Nucleation barrier of a cap-shaped void at a flat metal/dielectric interface

A metal line under a dielectric cap layer carries a hydrostatic tension σ that electromigration has built up. A void that starts at the interface lowers the energy of the loaded line by its volume and raises it by the surfaces it creates. The competition sets a barrier:

ΔG* = (4π/3)γ(2γ/σ)² f(θ), with f(θ) = (2 + cos θ)(1 − cos θ)²/4.

Here γ is the surface energy of the metal and θ is the contact angle, measured inside the void between the interface and the metal surface. The derivation finds θ from the interface energies, then the energy of a void of any size, and then the barrier.

1. Premises and conventions

(a) The metal is under hydrostatic tension: every plane in it carries the normal traction σ and no shear. Tension is counted positive, and σ stays constant while the void forms.

(b) The interface is flat and the dielectric is rigid. The void takes its whole volume from the metal. It is empty, so no gas pressure acts in it.

(c) The void is a spherical cap whose flat base lies on the interface.

(d) Three constant, isotropic energies per area describe the surfaces: γ for the free metal surface, γ_d for the free dielectric surface and γ_i for the metal/dielectric interface.

(e) The atoms removed from the void join the metal lattice at existing grain boundaries. The area and energy per area of these boundaries do not change.

(f) The energy balance contains the work of the tension and the surface energies. Elastic relaxation around the void and work done by the electron wind during nucleation are left out of the model. The current therefore enters through σ.

The surface energies combine into the work of adhesion

W = γ + γ_d − γ_i.   (1)

This is the reversible work per area that separates the interface into two free surfaces. The derivation takes 0 < W < 2γ.

2. The work of the tension

Let atoms of total volume V leave the void region and form new lattice layers at grain boundaries. A layer of thickness t on a boundary of area S moves the two adjoining grains apart by t. The traction σ pulls the grains in the direction of this motion, so it does the work σSt, which is σ times the added volume. Because the tension is hydrostatic, the orientation of the boundary does not matter.

Summed over all layers, the added volume is V and the work is σV. The energy of the loaded system falls by this amount:

ΔG_load = −σV.   (2)

3. Geometry of the cap

Let R be the radius of the sphere, H the height of the cap above the interface, a the radius of its base and φ a trial contact angle inside the void, with 0 < φ < π. The centre of the sphere lies at the height −R cos φ, so the top of the cap lies at

H = R(1 − cos φ).   (3)

For φ < π/2 the centre is below the interface and the cap is shallower than a hemisphere. For φ > π/2 the cap is taller than a hemisphere.

At a distance u below the top, the circular section has the squared radius R² − (R − u)² = 2Ru − u². At u = H this is the base:

a² = 2RH − H² = R² sin²φ.   (4)

The volume is the sum of the sections:

V = ∫₀ᴴ π(2Ru − u²) du = πH²(R − H/3).

Inserting (3) gives

V = (πR³/3)(2 + cos φ)(1 − cos φ)².   (5)

The curved area is the integral of rings of width R dα and circumference 2πR sin α, from α = 0 at the top to α = φ at the base:

A = 2πR²(1 − cos φ) = 2πRH = π(a² + H²).   (6)

The last step uses 2RH = a² + H² from (4). The same relation turns the volume into

V = πH(3a² + H²)/6.   (7)

4. The surface energy

The void creates the curved metal surface A. On its base, of area πa², it replaces interface by free dielectric surface. The change in surface energy is

E = γA + (γ_d − γ_i)πa².

By (1), γ_d − γ_i = W − γ. With A from (6), the terms γπa² cancel:

E = π(γH² + Wa²).   (8)

5. The contact angle follows from the lowest energy at fixed volume

At fixed V the work of the tension is the same for every cap, so the preferred shape has the lowest E. Solving (7) for the base gives

a² = (2/π)(V/H) − H²/3.   (9)

Equation (8) then becomes a function of H alone:

E(H) = πγH² + W[2(V/H) − πH²/3].

Its derivative at constant V is

dE/dH = 2πγH − W[2(V/H²) + 2πH/3].

From (7), 2(V/H²) = πa²/H + πH/3. The bracket is therefore π(a² + H²)/H = 2πR, and with (3)

dE/dH = 2πR[γ(1 − cos φ) − W].   (10)

The derivative vanishes at the angle θ given by

1 − cos θ = W/γ, or γ cos θ = γ_i − γ_d.   (11)

This is Young's equation for a void. The condition 0 < W < 2γ ensures that θ lies between 0 and π.

To see that this is a minimum, follow the shape as H grows at fixed V. By (9), a shrinks. Since H/a = (1 − cos φ)/sin φ = tan(φ/2), the angle φ grows. For φ < θ the derivative (10) is negative, and for φ > θ it is positive. Hence E falls until φ = θ and rises afterwards: the cap with angle θ has the lowest surface energy of all caps with that volume.

6. Energy of a void with the equilibrium angle

Set φ = θ and write c = cos θ. Then H = R(1 − c), a² = R²(1 − c)(1 + c) and W = γ(1 − c). Equation (8) gives

E = πγR²[(1 − c)² + (1 − c)²(1 + c)]
  = πγR²(1 − c)²(2 + c).

Define

f(θ) = (2 + cos θ)(1 − cos θ)²/4.   (12)

The surface energy and the volume (5) become

E = 4πR²γ f,   V = (4πR³/3) f.   (13)

Both carry the same factor f. It is the ratio of the cap volume to the volume of a full sphere of the same radius. Adding (2) and (13) yields

ΔG(R) = 4πf(γR² − σR³/3).   (14)

7. The barrier

The derivative of (14) is

dΔG/dR = 4πfR(2γ − σR).   (15)

For σ > 0 it is positive below the radius

R* = 2γ/σ   (16)

and negative above it. The energy therefore has its maximum at R*. A smaller void lowers its energy by shrinking, and a larger one lowers it by growing.

Insert R* into the two parts of (14). The surface energy is 4πγR*²f. The work of the tension is (4π/3)σR*³f = (8π/3)γR*²f, because σR* = 2γ. The work thus pays for two thirds of the surface energy, and one third remains:

ΔG* = (4π/3)γR*² f = (4π/3)γ(2γ/σ)² f(θ).   (17)

It remains to show that caps with other angles offer no lower pass. Let V* be the volume of the critical cap. Any continuous sequence of caps that grows from zero volume to a volume beyond V* must pass through V*. By section 5, its energy there is at least that of the cap with angle θ, which is ΔG*. The sequence with φ = θ throughout has ΔG* as its highest energy. Hence ΔG* is the lowest barrier within the family of caps.

8. What the factor f says about adhesion

By (11), cos θ = 1 − W/γ. Substitution in (12) gives f = (W/γ)²(3 − W/γ)/4, and (17) becomes

ΔG* = 4πW²(3γ − W)/(3σ²).   (18)

Three angles show the trend:

θ = 60.0°:   W/γ = 0.500,   f = 0.156
θ = 90.0°:   W/γ = 1.00,   f = 0.500
θ = 120°:   W/γ = 1.50,   f = 0.844

The derivative df/dθ = (3/4) sin³θ is positive for 0 < θ < π. Stronger adhesion at fixed γ therefore means a larger contact angle and a higher barrier. As W approaches 0, the cap flattens and f approaches 0. As W approaches 2γ, the cap becomes a full sphere and f approaches 1, which is the barrier inside the metal.

The critical radius (16) does not contain θ. Adhesion changes the portion of the critical sphere that must be opened, and it leaves the radius of that sphere unchanged.

Equation (18) also shows how an error in an input carries over to the barrier. For small relative changes, the relative change of ΔG* is

minus twice that of σ,
3(2γ − W)/(3γ − W) times that of W at fixed γ and σ,
3γ/(3γ − W) times that of γ at fixed W and σ.

9. Numerical illustration: a model Co/SiCN interface

Consider a model cobalt line under a SiCN cap layer at a tension of 1 GPa and a temperature of 400 K. The metal surface energy is assumed to be γ = 2 J/m², and the work of adhesion is assumed to be W = 1 J/m². The results belong to this model and are not measured properties of a Co/SiCN interface.

Contact angle. Equation (11) gives cos θ = 1 − W/γ = 0.500, so θ = 60.0°. Equation (12) gives f = 0.156.

Critical void. Equation (16) gives R* = 4.00 nm. The cap has the height H* = R*(1 − cos θ) = 2.00 nm and the base radius a* = R* sin θ = 3.46 nm.

Energy balance. The surfaces of the critical void cost 392 eV, and the tension supplies 261 eV. The difference is the barrier:

ΔG* = 131 eV.

A full sphere inside the same metal would have a barrier of 837 eV. The interface lowers it by the factor f.

Comparison with thermal energy. The ratio ΔG*/(k_BT) is 3790, where k_B is Boltzmann's constant. To turn this into an expected number of voids, assume n = 10¹⁰ independent nucleation sites, an attempt frequency ν = 10¹³ s⁻¹ at each site and the rate law ν exp[−ΔG*/(k_BT)] per site. Over a given time t = 3 × 10⁸ s the expected number of nucleation events is

N = nνt exp[−ΔG*/(k_BT)],

and its decimal logarithm is log₁₀ N = −1616. The expected number is below one. Under these assumptions, thermal nucleation on the uniformly bonded interface does not account for a void that appears within this time.

How weak must the adhesion be before one thermal nucleation event is expected within the time t? The figure shows the barrier ΔG* against W for tensions of 0.5, 1 and 2 GPa, with γ = 2 J/m² held fixed, and the horizontal line marks the barrier at which N = 1 for the same T, n, ν and t as above. At 1 GPa the curve meets this line only at W = 0.13 J/m², and a higher tension moves the crossing to stronger adhesion.

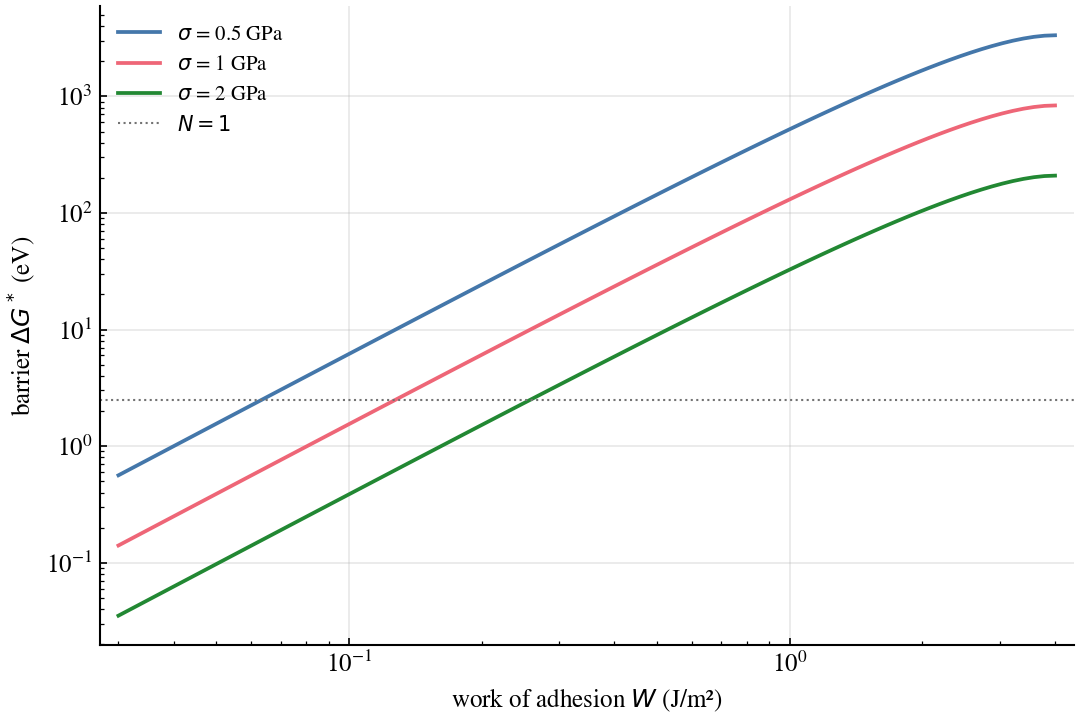

Sensitivity. At the assumed values, a small relative change in W changes the barrier by 1.8 times as much, and one in γ at fixed W by 1.2 times as much. Doubling the tension at fixed γ and W reduces the barrier to a quarter.